# How much acid is in the bath? Reading it from zinc and cadmium currents

A solution of ZnCl₂, CdCl₂ and HCl is taken as fully dissociated. Zinc and cadmium chloride were added in equal molar amounts, but the amount of acid is unknown. So are the three cation diffusion coefficients in this model. The task is to find all four from partial current densities.

The readings below were made for this exercise and rounded to one decimal. Cathodic currents are counted as positive.

| Partial current density (A/m²) | State A: metals discharge, protons inert | State B: all cations discharge |
|---|---|---|
| Zn²⁺ | 10.5 | 17.0 |
| Cd²⁺ | 12.0 | 19.5 |
| H⁺ | 0 | 55.6 |

The bulk chloride concentration is $a_b=$ 10 mol/m³ and the film thickness is $\delta=$ 0.05 mm. Both are first taken as exact.

**Premises.** The film is stagnant, steady, dilute and electroneutral, with constant diffusion coefficients and no homogeneous reactions. Chloride does not react at the electrode. Every discharging cation is at its limiting rate, so its concentration at the electrode is zero.

> **Predict.** The metal concentrations at the electrode are zero in both states. Why can the metal currents still differ?

## 1. Find what pulls the metal ions

Let $x$ run from the electrode ($x=0$) to the bulk ($x=\delta$), and let primes denote $d/dx$. Count fluxes $J_i$ toward the electrode as positive. With $\psi=F\Phi/(RT)$, where $\Phi$ is the electric potential, the Nernst–Planck equation reads

$$J_i=D_i\left(c_i'+z_ic_i\psi'\right).$$

Chloride, of concentration $a$, has zero flux: $a'-a\psi'=0$. Hence $\psi'=a'/a$. The chloride gradient fixes the field, and the field adds migration to diffusion. Proton discharge can therefore change the metal currents by changing the chloride profile.

Write $h$ for the proton concentration, $M=c_{\rm Zn}+c_{\rm Cd}$, and

$$G=\frac{J_{\rm Zn}}{D_{\rm Zn}}+\frac{J_{\rm Cd}}{D_{\rm Cd}},\qquad H=\frac{J_{\rm H}}{D_{\rm H}}.$$

The equations to solve are

$$M'+\frac{2Ma'}{a}=G,\qquad h'+\frac{ha'}{a}=H,\qquad 2M+h=a.$$

## 2. State B: every cation discharges

> **Predict.** Will the proton share $q=h/a$ vary across the film?

Add the first two equations and use electroneutrality: $M'+h'+a'=G+H\equiv S$. All concentrations vanish at the electrode, so $M+h+a=Sx$. Substituting $M=(a-h)/2$ gives

$$a=\frac{2Sx}{3+q}.$$

The proton equation multiplied by $a$ is $(qa^2)'=Ha$. With this $a$ and $\eta=H/(2S)$ it becomes

$$x\,q'=\frac{3+q}{3-q}\left[3\eta-(2-\eta)q\right].$$

Since $G$ and $H$ are positive, $0<\eta<1/2$. One solution is constant, $q=3\eta/(2-\eta)$. Suppose $q$ lay below this value somewhere. The bracket would be positive there, so $q$ would fall on the way to the electrode, and the bracket would grow. Above the constant value, $q$ would likewise rise. The prefactor is at least 1 for $0\le q\le1$, and $\ln x$ runs to $-\infty$, so $q$ would leave the interval from 0 to 1. Nonnegative concentrations forbid that. The proton share is therefore constant, and $a$, $h$ and $M$ are all proportional to $x$.

Now $\psi'=1/x$. For each metal, $(c_ix^2)'=(J_i/D_i)x^2$, which integrates to $c_i=J_ix/(3D_i)$. For protons, $h=J_{\rm H}x/(2D_{\rm H})$. At $x=\delta$,

$$J_{i}^{B}=3\,\frac{D_ic_{i,b}}{\delta}\quad(i={\rm Zn,Cd}),\qquad J_{\rm H}^{B}=2\,\frac{D_{\rm H}h_b}{\delta}.$$

The pure diffusion value is $D_ic_{i,b}/\delta$. The factors 3 and 2 are both cases of $1+z_i/|z_-|$. For other cation charges and one inert anion of charge $z_-$, linear profiles give $\psi'=1/(|z_-|x)$ and satisfy the flux equations with this same factor. The proportions of the cations do not enter it.

## 3. State A: protons stay inert

> **Predict.** Protons now carry no flux. Do they pile up at the electrode or thin out?

Setting $H=0$ gives $(ha)'=0$, so $ha=h_ba_b$. Where chloride thins out, protons pile up. At the electrode $M=0$, so electroneutrality requires $h=a$ there. The surface chloride concentration is then

$$a_0=\sqrt{h_ba_b}=s\,a_b,\qquad s=\sqrt{h_b/a_b}.$$

With $v=a/a_b$, the metal total is $M=\tfrac12a_b(v-s^2/v)$. Its flux equation becomes

$$G=a_b\left(\frac32-\frac{s^2}{2v^2}\right)v'.$$

Integrate from $v=s$ at the electrode to $v=1$ in the bulk:

$$G\delta=\frac{a_b}{2}(1-s)(3-s).$$

The bulk metal total is $M_b=\tfrac12a_b(1-s^2)$. Dividing,

$$\frac{G\delta}{M_b}=\frac{3-s}{1+s}.$$

This factor applies to each metal separately. Both obey $(c_ia^2)'=(J_i/D_i)a^2$ with $c_i=0$ at the electrode, so $c_{i,b}D_i/J_i$ is the same integral for both. Thus

$$J_i^{A}=\frac{3-s}{1+s}\,\frac{D_ic_{i,b}}{\delta}.$$

For $0<s<1$ the factor lies between 1 and 3. When protons discharge too, no cations remain at the electrode to balance chloride. The chloride concentration there falls from $s\,a_b$ to zero, and each metal flux rises to the full factor 3. This is the exaltation.

Chloride and protons in state A are compared with those in state B across the film, with concentrations in units of $a_b$ and the acid held at $h_b/a_b=1/4$. In state A the protons pile up toward the electrode, where they meet the thinning chloride at $a_b/2$. In state B both concentrations fall linearly to zero.

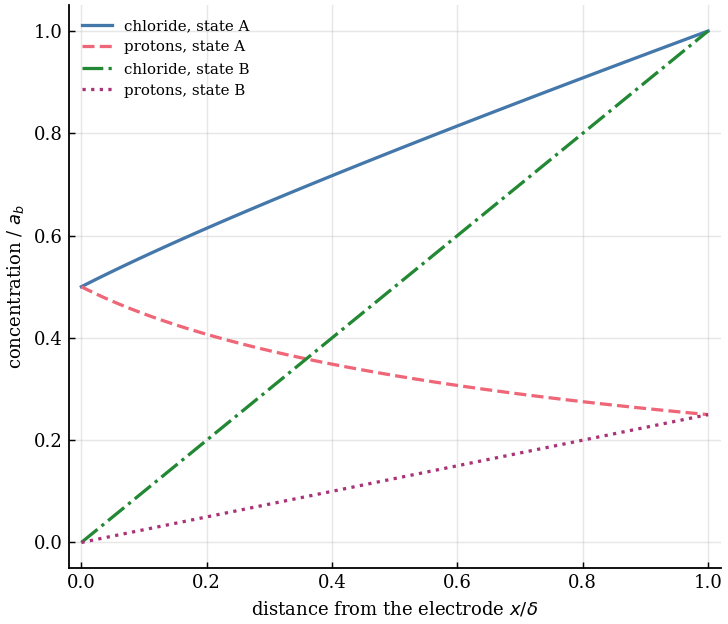

## 4. Invert the data

> **Predict.** Which combination of readings depends on the acid but not on any diffusion coefficient?

Take the ratio of the metal currents in the two states. Each metal has the same ratio, so their sums have it too:

$$\rho=\frac{I_B}{I_A}=\frac{3(1+s)}{3-s},\qquad I=i_{\rm Zn}+i_{\rm Cd}.$$

Solving for $s$ gives

$$s=\frac{3(\rho-1)}{\rho+3},\qquad h_b=a_bs^2.$$

The data give $\rho=$ 1.622, so $s=$ 0.404 and $h_b=$ 1.63 mol/m³.

Equal molar amounts of the metals mean

$$c_{{\rm Zn},b}=c_{{\rm Cd},b}=c_m=\frac{a_b(1-s^2)}{4},$$

which is 2.09 mol/m³. A current density is $i=zFJ$, so state B supplies the diffusion coefficients:

$$D_{\rm Zn}=\frac{i_{\rm Zn}^{B}\delta}{6Fc_m},\qquad D_{\rm Cd}=\frac{i_{\rm Cd}^{B}\delta}{6Fc_m},\qquad D_{\rm H}=\frac{i_{\rm H}^{B}\delta}{2Fh_b}.$$

There are five nonzero readings and four unknowns, which leaves one check. With the inferred parameters, state A should give 10.48 A/m² for zinc and 12.02 A/m² for cadmium. Both agree with the table to within the rounding half-step of 0.05 A/m².

## 5. Carry the errors through

> **Predict.** If $\rho$ is off by one percent, is $h_b$ off by less than one percent, by one percent, or by more?

Differentiate $\ln h_b=\ln a_b+2\ln s$ at fixed $a_b$:

$$\frac{dh_b}{h_b}=A\,\frac{d\rho}{\rho},\qquad A=\frac{8\rho}{(\rho+3)(\rho-1)}.$$

For $1<\rho<3$, $A$ decreases with $\rho$ toward 2, so the relative error is more than doubled. As $\rho\to1$, the case of little acid, $A$ grows without bound. Here $A=$ 4.51.

Let each reading be wrong by at most $\epsilon=$ 0.05 A/m². The sums $I_A$ and $I_B$ can each be wrong by $2\epsilon$. In the worst case their errors have opposite signs, so to first order

$$\left|\frac{d\rho}{\rho}\right|\le r=2\epsilon\left(\frac1{I_A}+\frac1{I_B}\right).$$

This bound is 0.72%, and it makes the bound on $h_b$ equal to $Ar=$ 3.2%. As a check without linearization, $h_b$ rises with $\rho$, so the extreme readings enclose it between 1.58 and 1.68 mol/m³.

For the metals, the reading $i_i^B$ enters twice: directly, and through $\rho$. Differentiating $D_i\propto i_i^B/(1-s^2)$ gives

$$\frac{dD_i}{D_i}=\frac{di_i^B}{i_i^B}+\frac{s^2}{1-s^2}\,A\,\frac{d\rho}{\rho}.$$

A positive error in $i_i^B$ raises both terms, so their worst cases can occur together:

$$\left|\frac{dD_i}{D_i}\right|\le\frac{\epsilon}{i_i^B}+\frac{s^2}{1-s^2}\,Ar.$$

For protons, $D_{\rm H}\propto i_{\rm H}^B/h_b$. The two readings groups are separate, and the bound is $\epsilon/i_{\rm H}^B+Ar$.

| Inferred model parameter | Value | First-order rounding bound |
|---|---|---|
| $h_b$ (mol/m³) | 1.63 | ± 0.053 |
| $D_{\rm Zn}$ (m²/s) | 7.02 × 10⁻¹⁰ | ± 0.93% |
| $D_{\rm Cd}$ (m²/s) | 8.05 × 10⁻¹⁰ | ± 0.89% |
| $D_{\rm H}$ (m²/s) | 8.83 × 10⁻⁹ | ± 3.3% |

These values describe the model that generated the exercise.

> **Predict.** Suppose the film thickness is also uncertain. Which inferred value is untouched?

The ratio $\rho$ contains no $\delta$, so the acid concentration is untouched. Every diffusion coefficient is proportional to $\delta/a_b$ at fixed readings. To first order, allowing for errors in both given quantities adds

$$\frac{dD_i}{D_i}=\frac{d\delta}{\delta}-\frac{da_b}{a_b},\qquad \frac{dh_b}{h_b}=\frac{da_b}{a_b}.$$

An overestimated film thickness thus makes all three diffusion coefficients too large by the same relative amount, while the acid concentration inferred from the exaltation stays the same.